## Appendix: Response of interface roughness to the conditions of oxidation

### Baseline and question

A model silicon fin has flat (110) side faces. Oxidation moves one of these faces inward by a mean silicon recession $Z$ = 2 nm, measured normal to the original face. The face is divided into columns, and the silicon behind it is deep enough that no column is used up. The premises are:

1. Every column advances in steps of one atomic plane, of height $h$.
2. Every column steps at the same constant rate $r$, whatever its past. The baseline has an assumed $r$ = 1 s$^{-1}$.
3. The columns are independent of each other.

The roughness $w$ is the standard deviation of the recession of a column. In the diamond structure with cubic lattice parameter $a$, the plane spacing is $h_{110}=a/(2\sqrt2)$ along [110] and $h_{100}=a/4$ along [100]. With an assumed $a$ = 0.54 nm, $h_{110}$ = 0.191 nm. The lengths below are therefore results of the model.

How does $w$ respond to each of the following changes, made one at a time?

- **A.** The mean recession is doubled.
- **B.** The side faces are (100) instead of (110), at the same $Z$.
- **C.** The rate $r$ is doubled, and oxidation stops at the same $Z$.
- **D.** Each step needs two successive stages of equal rate, at the same $Z$. The columns stay independent.
- **E.** No column may start a new layer until all columns have completed the present one, at the same $Z$.

### The baseline result

Let $P_n(t)$ be the probability that a column has made $n$ steps by time $t$. The premises give

$$\frac{dP_n}{dt}=r\,(P_{n-1}-P_n),\qquad P_n(0)=\delta_{n0},\qquad P_{-1}=0.$$

The solution is the Poisson distribution $P_n=e^{-\nu}\nu^n/n!$ with $\nu=rt$. Its mean and its variance both equal $\nu$. Since $Z=h\nu$ and $w^2=h^2\nu$,

$$w=\sqrt{hZ}.$$

For the baseline, $\nu$ = 10.5 and $w$ = 0.618 nm.

### Prediction by reasoning

**A.** Independent steps add their variances. Twice the mean number of steps gives twice the variance, so $w$ rises by the factor $\sqrt2$.

**B.** The (100) planes are closer together by the factor $1/\sqrt2$. The same recession is made of more and smaller steps, and $w\propto\sqrt h$ at fixed $Z$. Hence $w$ falls by the factor $2^{-1/4}$.

**C.** The rate enters through $\nu=rt$ alone. Doubling $r$ halves the time needed to reach $Z$ and leaves $\nu$ unchanged, so $w$ does not change. If the time were held fixed instead, $Z$ would double and the response would be that of A.

**D.** The waiting time for a layer is now the sum of two independent exponential times. Its variance, divided by the square of its mean, is $1/2$ instead of 1. The steps are more regular, so $w$ falls. By the central limit theorem for renewal processes, the factor tends to $1/\sqrt2$ for many layers.

**E.** At any moment the columns occupy at most two neighbouring levels. The spread can no longer accumulate from layer to layer, so $w$ falls and stays bounded as $Z$ grows.

### Calculation

A to C follow from $w=\sqrt{hZ}$. D and E need their own variances.

**Two stages (D).** Let $M$ be the number of completed stages, a Poisson variable of mean $\mu$. Let $O=1$ if $M$ is odd and $O=0$ if it is even. The number of completed layers is $N=(M-O)/2$. The probability of odd $M$ is $p=(1-e^{-2\mu})/2$, so the mean is

$$\langle N\rangle=\frac{\mu}{2}-\frac{1-e^{-2\mu}}{4}.$$

From $kP_k=\mu P_{k-1}$ for the Poisson probabilities of $M$ follows $\langle MO\rangle=\mu(1-p)$. The covariance of $M$ and $O$ is then $\mu(1-2p)=\mu e^{-2\mu}$. With $\operatorname{Var}O=p(1-p)$,

$$\operatorname{Var}N=\frac14\left[\mu+\frac{1-e^{-4\mu}}{4}-2\mu e^{-2\mu}\right].$$

The condition $\langle N\rangle=Z/h$ gives $\mu$ = 21.5, and $w=h\sqrt{\operatorname{Var}N}$.

**Layer order (E).** Write $Z/h=m+f$ with integer $m$ and $0\le f<1$. A fraction $f$ of the columns has made $m+1$ steps and the rest $m$. Therefore

$$w^2=h^2\left[(1-f)f^2+f(1-f)^2\right]=h^2f(1-f),\qquad w\le\frac h2.$$

Here $f$ = 0.476.

| Change | $w$ (nm) | $w$ / baseline | Sign of change |
|---|---|---|---|
| Baseline | 0.618 | 1 | – |
| A: doubled recession | 0.874 | 1.41 | + |
| B: (100) faces | 0.520 | 0.841 | − |
| C: doubled rate, same $Z$ | 0.618 | 1 | 0 |
| D: two stages per step | 0.445 | 0.720 | − |
| E: layer order | 0.0953 | 0.154 | − |

The factor in D lies above its limit $1/\sqrt2$ because the number of layers is finite.

### What a low roughness implies

For a flat start and known $h$, a roughness below $\sqrt{hZ}$ contradicts at least one of the three premises. It does not by itself prove coupling between columns, since D lowers $w$ with independent columns. The dependence on $Z$ separates D from E: in D, $w$ grows without bound, approaching $\sqrt{hZ/2}$ in ratio, whereas in E it never exceeds $h/2$. A roughness that stays bounded as $Z$ grows thus excludes both the baseline and D, and agrees with layer-by-layer oxidation.

The plot below shows $w$ against $Z$ for the baseline and for D, together with the upper bound $h/2$ for E, all for (110) faces with $h$ = 0.191 nm. The curve for D lies below the baseline but rises with it, whereas the roughness in E cannot exceed the horizontal line at any $Z$.

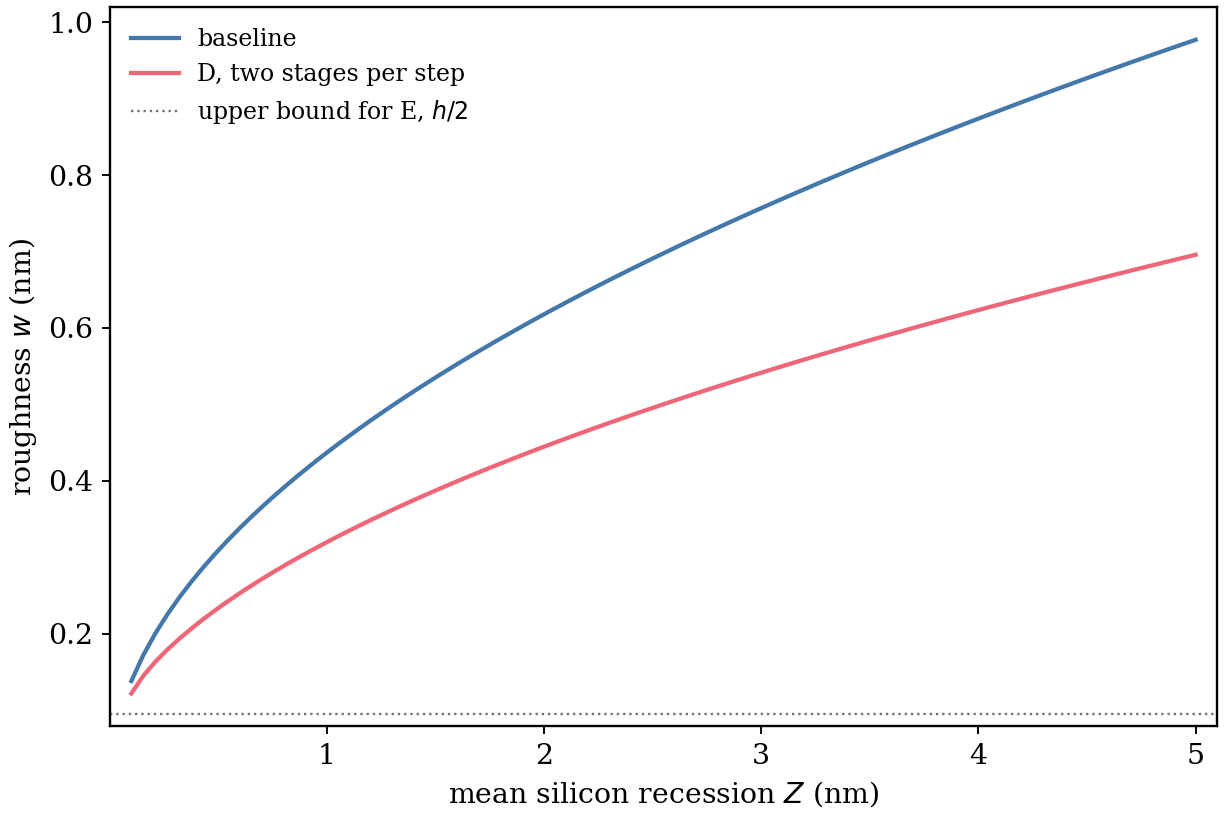

